Measurement delay raises the apparent exponent of the recoverable shift

Model and conventions

A SiC MOSFET is stressed for a time ts and read after a fixed delay tM = 1 ms. S is the magnitude of the recoverable threshold-voltage shift at readout:

S = A (ts/t₀)ⁿ / (1 + B ξ^β), with ξ = tM/ts and t₀ = 1 s.

A, B, n and β are positive constants. Without delay, S₀ = A (ts/t₀)ⁿ. The apparent exponent is the local log-log slope at fixed tM:

n_app = d ln S / d ln ts.

Assumed model parameters: A = 20 mV, n = 0.15, B = 2, β = 0.2. The numbers below belong to this model device.

Wrong attempt (do not use)

W1. Taking logarithms gives ln S = ln S₀ − ln(1 + B ξ^β).
W2. The last term has a log-log slope of magnitude βq, where q = B ξ^β / (1 + B ξ^β).
W3. The delay lowers the shift, so it lowers the exponent: the correction is negative.
W4. Wrong result: n_app = n − βq. At ts = 10 s this gives 0.102.

Symptom

Compare two stress times, both read after 1 ms:

ts = 10 s: S₀ = 28.3 mV, S = 21.5 mV
ts = 100 s: S₀ = 39.9 mV, S = 33.3 mV

The delay lowers both shifts. Yet S grows by a factor of 1.55, and S₀ by only 1.41. The slope between the two delayed readings is ln(S₂/S₁)/ln(ts₂/ts₁) = 0.190, which is above n = 0.15. This slope is the average of n_app over ln ts, so it could not exceed n if W4 held, since W4 puts n_app below n at every ts.

Faulty line

W3 is the faulty line. It infers a slope from a level. A constant factor below 1 lowers S and leaves d ln S / d ln ts unchanged. If tM were scaled with ts so that ξ stayed constant, the shift would be lowered and the exponent would still be n. What matters is how the factor 1/(1 + B ξ^β) changes with ts.

Mended derivation

1. At fixed tM, ln ξ = ln tM − ln ts, so d ln ξ / d ln ts = −1.
2. Therefore d(B ξ^β)/d ln ts = −β B ξ^β.
3. Therefore d ln(1 + B ξ^β)/d ln ts = −βq.
4. This term enters ln S with a minus sign, and the two signs cancel:

n_app = n + βq = n + β B ξ^β / (1 + B ξ^β).

Since 0 < q < 1 for every finite ts > 0 and tM > 0, n < n_app < n + β. The upper bound is approached for B ξ^β → ∞ and the lower one for B ξ^β → 0. Longer stress at the same delay reduces ξ, so n_app falls towards n.

How does the apparent exponent change with stress time when the delay stays fixed? The plot shows n_app from the mended formula and from W4 against ts, for tM = 1 ms, n = 0.15, B = 2 and β = 0.2. The correct curve falls towards n from above, while the wrong one rises towards n from below.

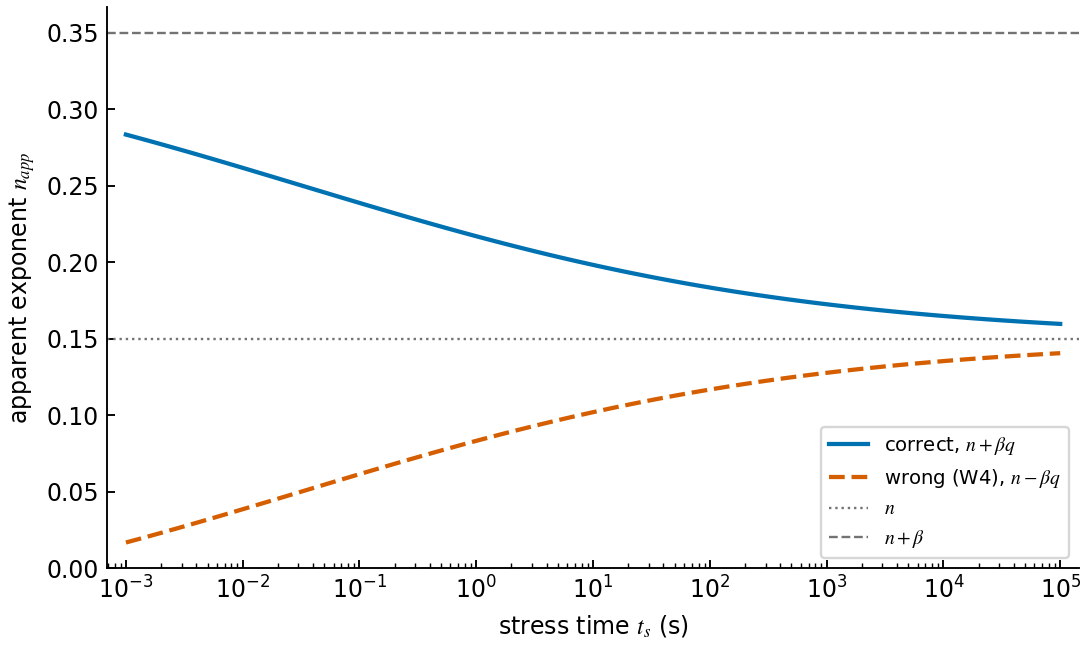

Size of the error

At ts = 10 s and tM = 1 ms, ξ = 1.00 × 10⁻⁴ and q = 0.241.

Correct: n_app = 0.198
Wrong: n_app = 0.102

The delay itself raises the exponent by βq = 0.0481. The sign slip puts the answer too low by 2βq = 0.0963, or 48.6 % of the correct value.

The slip also spoils the way back from data. Removing the delay from a measured n_app requires subtracting βq. W4 adds it instead and returns 0.246 for the delay-free exponent, where the model has 0.15.